UNIFORM ACCESSIBILITY OF A DISC IN SIMILARITY FLOW

WHAT YOU WILL SHOW

TiCl₄ and NH₃, dilute in N₂, flow from a showerhead onto a hot wafer of diameter 300 mm and deposit TiN. The gas sweeps outward, faster at larger r. Yet the deposition flux can be the same at every r, however nonlinear the chemistry. You will derive this twice: by reducing the transport equation, and by following random paths.

Premises and conventions
• The wafer is part of an infinite, uniform, reacting disc at z = 0. The showerhead is at z = H. The state is steady.
• Density ρ, temperature T, diffusivities Dₖ > 0 and axial velocity u are given smooth functions of z. Dilution lets us treat them as unaffected by the reactants. u is negative towards the disc, and u(0) = 0.
• The flow is axisymmetric; swirl is allowed. The pressure used in the rates is uniform.
• yₖ is the number of molecules of species k per unit mass of gas. Its showerhead value yₖ,in does not depend on r. Diffusion obeys Fick's law, with flux −ρDₖ∇yₖ.
• ωₖ(y, z) is the net production per volume. Sₖ(y) is the net consumption per area of disc, the same function at every r. Both may be nonlinear; they are bounded and Lipschitz continuous in y.

A mass-action law is unbounded, so inside the rates we replace each yₖ by the nearest value in a fixed finite range. A solution that stays in this range also solves the original problem. For reactants that are consumed and never produced, with consumption that vanishes when the reactant is absent, we use the range 0 to yₖ,in and prove that the solution stays there. For other species, staying in the chosen range is a premise.

Claim: there is a steady solution yₖ(z), independent of r, and its deposition flux is uniform. The claim is existence, not uniqueness.

ROUTE 1: REDUCE THE EQUATION, THEN SHOOT

Step 1. Find the radial wind.
Mass conservation reads

(1/r) ∂(rρvᵣ)/∂r + d(ρu)/dz = 0.

Pause and predict: how does vᵣ depend on r?

Integrate from the axis, where rvᵣ = 0:

vᵣ = rV(z), V = −(ρu)′/(2ρ).

A prime means d/dz. The wind is linear in r.

Step 2. Try a composition that depends on height alone.
The species equation is

ρ(rV ∂yₖ/∂r + u ∂yₖ/∂z) = (1/r) ∂(rρDₖ ∂yₖ/∂r)/∂r + ∂(ρDₖ ∂yₖ/∂z)/∂z + ωₖ.

Swirl multiplies an angular derivative, which is zero here.

Pause and predict: which terms survive for yₖ(z)?

Both radial terms vanish, since each contains ∂yₖ/∂r. What remains contains no r:

(ρDₖyₖ′)′ − ρuyₖ′ + ωₖ(y, z) = 0,
ρDₖyₖ′ = Sₖ(y) at z = 0,
yₖ = yₖ,in at z = H.

The rates were never linearised. A solution of this one-dimensional problem therefore solves the problem on the whole disc. We still have to show that one exists.

Step 3. Shoot from the disc.
Guess the composition s at z = 0. The surface law then gives the slope there, and the equation can be integrated upwards. Lipschitz continuity makes the result unique and continuous in s. Define

Eₖ(z) = exp(−∫₀ᶻ (u/Dₖ) dz₁).

Multiplying the equation by Eₖ and integrating gives

EₖρDₖyₖ′ = Sₖ(s) − ∫₀ᶻ Eₖωₖ dz₁.

The right side is bounded, so the solution reaches z = H with

y(H) = s + B(s),

where B is continuous and bounded.

Pause and predict: which equation must s satisfy?

We need s = y_in − B(s). The right side maps a sufficiently large closed ball around y_in into itself. Brouwer's theorem gives a fixed point s, and hence a solution.

Step 4. Check the range for reactants.
For a consumed reactant Sₖ ≥ 0 and ωₖ ≤ 0, so Step 3 gives yₖ′ ≥ 0 and yₖ ≤ yₖ,in. Suppose yₖ(0) < 0. Then both rates of species k vanish for as long as yₖ stays negative, so yₖ′ = 0 and yₖ keeps its negative value up to the showerhead. This contradicts yₖ,in ≥ 0. Hence 0 ≤ yₖ ≤ yₖ,in.

The flux Sₖ(y(0)) contains no r. This proves the claim.

ROUTE 2: FOLLOW RANDOM PATHS

Start again from the full three-dimensional problem, without the reduced equation.

Step 1. Turn transport into a walk.
For each species, release a walker at a point of the gas. Its drift is the sum of −v, the reverse of the gas velocity, and a vertical term from the variation of ρDₖ with height. It diffuses with Dₖ. Its height obeys

dz = [−u + (ρDₖ)′/ρ] dt + √(2Dₖ) dW + Dₖ(0) dℓ.

W is a standard Wiener process. The clock ℓ advances when the walker touches the disc, and its push keeps z ≥ 0. The walk ends at z = H.

Pause and predict: does the walker's lateral position affect its height?

No. The height equation contains z alone. The radial drift is linear in r and swirl does not change r, so the walker does not escape to infinity in finite time.

Step 2. Add up what happens along the path.
For given bounded, continuous rates, the Feynman–Kac formula with a reflecting disc and an absorbing showerhead gives

yₖ(start) = yₖ,in + ⟨∫ (ωₖ/ρ) dt⟩ − ⟨∫ (Sₖ/ρ(0)) dℓ⟩.

Angle brackets denote the mean over paths. Now evaluate the rates on a trial composition, and call the right side Φ(trial).

Pause and predict: if the trial depends on height alone, what does Φ depend on?

Every integrand then depends on the height path, and the law of that path depends on the starting height. So Φ turns a laterally uniform trial into a laterally uniform result, for nonlinear rates too.

Step 3. Bound the two clocks.
Let τₖ(z) be the mean duration of the walk and λₖ(z) the mean final reading of ℓ. Applying the same formula to unit sources gives, with Eₖ as the exponential defined above,

τₖ(z) = ∫_z^H [∫₀ᵃ ρEₖ db] / (ρDₖEₖ) da,
λₖ(z) = ρ(0) ∫_z^H da / (ρDₖEₖ).

The factors outside the inner integral are taken at height a. Both clocks are finite and continuous. If |ωₖ/ρ| ≤ m and |Sₖ/ρ(0)| ≤ q, then Φ differs from yₖ,in by at most mτₖ(0) + qλₖ(0).

Step 4. Close the loop.
Take two heights z₁ < z₂. A walker from z₁ must pass z₂ on its way to the showerhead. From there it behaves like a fresh walker, so the two values of Φ differ by what is collected on the climb:

|Φₖ(z₁) − Φₖ(z₂)| ≤ m[τₖ(z₁) − τₖ(z₂)] + q[λₖ(z₁) − λₖ(z₂)].

Thus Φ maps a closed, bounded, convex set of height-only compositions continuously into an equicontinuous part of itself. By the Arzelà–Ascoli theorem that part has compact closure. Schauder's theorem then gives a composition with y = Φ(y). It solves the full problem and does not depend on r.

Step 5. Check the range for reactants.
Consumption enters Φ with a minus sign, so yₖ ≤ yₖ,in. If yₖ were negative at some height, follow the walker until yₖ first reaches zero. No consumption of k occurs on the way, so the starting value equals zero, a contradiction.

The flux is again the same at every r.

A NONLINEAR TEST CASE

In scaled units take ρ = D = H = 1, u = 0, one reactant with y_in = 1, gas loss 6y² and surface loss 2y^(3/2). Then

y = 1/(2 − z)²

satisfies y″ = 6y² and y′(0) = 2y(0)^(3/2). For Route 2, the mean time spent per unit height at b by a walker from z is 1 − max(z, b), and λ = 1 − z. Inserting these in the path formula returns the same y.

PUT NUMBERS IN

Consider an isothermal model of uniform density with no gas reaction. These values are assumed: gap H = 10 mm, showerhead speed U = 0.5 m/s, diffusivities 50 cm²/s for TiCl₄ and 150 cm²/s for NH₃, and inlet concentrations 10¹⁴ cm⁻³ and 10¹⁵ cm⁻³. With ζ = z/H, the assumed flow is

u = −U(3ζ² − 2ζ³), V = (3U/H)ζ(1 − ζ).

At mid-gap the radial wind is zero on the axis and 5.62 m/s above the wafer edge.

With no gas reaction both routes give a wafer concentration cₖ(0) = cₖ,in − λₖJₖ, where Jₖ is the number of molecules consumed per area and time, and

λₖ = (H/Dₖ) ∫₀¹ exp[−(UH/Dₖ)(ζ³ − ζ⁴/2)] dζ.

This gives λ = 1.74 s/m for TiCl₄ and 0.635 s/m for NH₃.

The assumed overall surface reaction is

6 TiCl₄ + 8 NH₃ → 6 TiN + 24 HCl + N₂,

so NH₃ is consumed at 4/3 of the TiCl₄ rate J. The assumed rate law is

J = k₀ab/(1 + a + b)²,

where a and b are the wafer concentrations of TiCl₄ and NH₃ divided by an assumed 10¹⁴ cm⁻³, and k₀ = 200 nm⁻² s⁻¹ is assumed.

Pause and predict: does this equation need a value of r?

It does not. Its solution is J = 11.6 nm⁻² s⁻¹, with 20.1 % of the inlet TiCl₄ concentration lost between showerhead and wafer. Centre and edge receive the same flux. Multiplied by the wafer area, it gives 8.17 × 10¹⁷ TiN formula units per second.

Height ζ = z/H runs from the disc at 0 to the showerhead at 1 in the plot of each reactant's concentration relative to its inlet value, with H = 10 mm, U = 0.5 m/s and the other assumed values held fixed. Towards the disc, TiCl₄ falls to 79.9 % of its inlet value, but NH₃ only to 99.0 %. For the solution constructed here, the same two profiles hold above every point of the wafer.

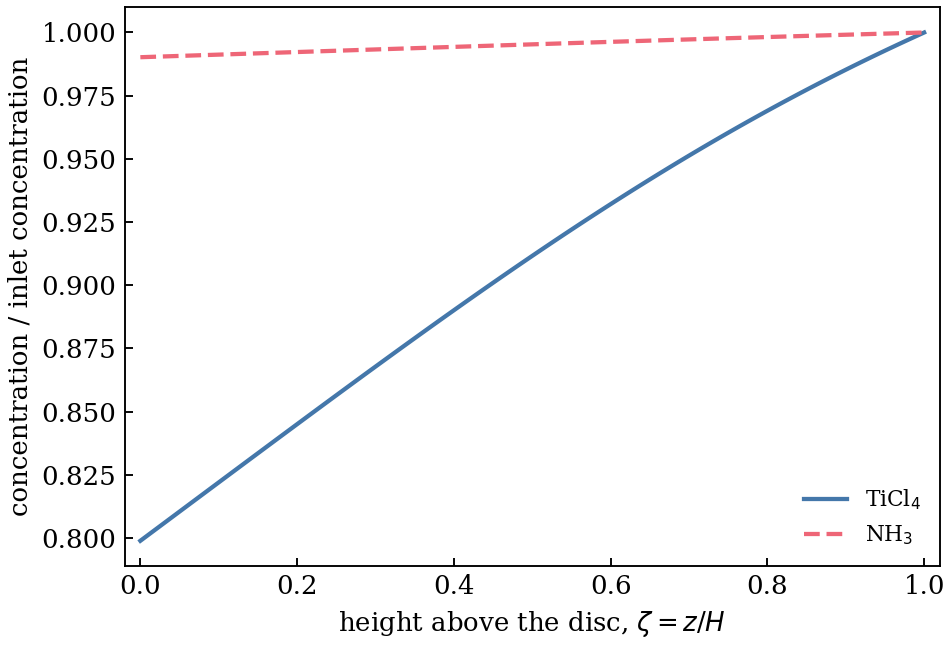

WHAT EACH ROUTE ASSUMES

Apart from the Lipschitz condition, both routes use the premises listed at the start, including the infinite uniform disc, the r-independent inlet and bounded rates.

Route 1 uses Lipschitz rates, so that each shot from the disc has one outcome, and Brouwer's theorem. Fick's law enters the reduction through two properties: a height-only composition has no radial diffusive flux, and its axial flux contains no r.

Route 2 needs continuity of the rates, not the Lipschitz condition. It uses Fick's law to give each species its own diffusing walker. It also uses the Feynman–Kac formula and Schauder's theorem.

Neither route excludes further solutions that vary with r. Uniform flux follows for the solution constructed here.

Last question: suppose the surface beyond the wafer edge is inert. Which step fails first?

In Route 1 it is Step 2, because the condition at z = 0 now depends on r. In Route 2 it is also Step 2, because what the walker collects at the disc now depends on where it lands. The proof then no longer applies.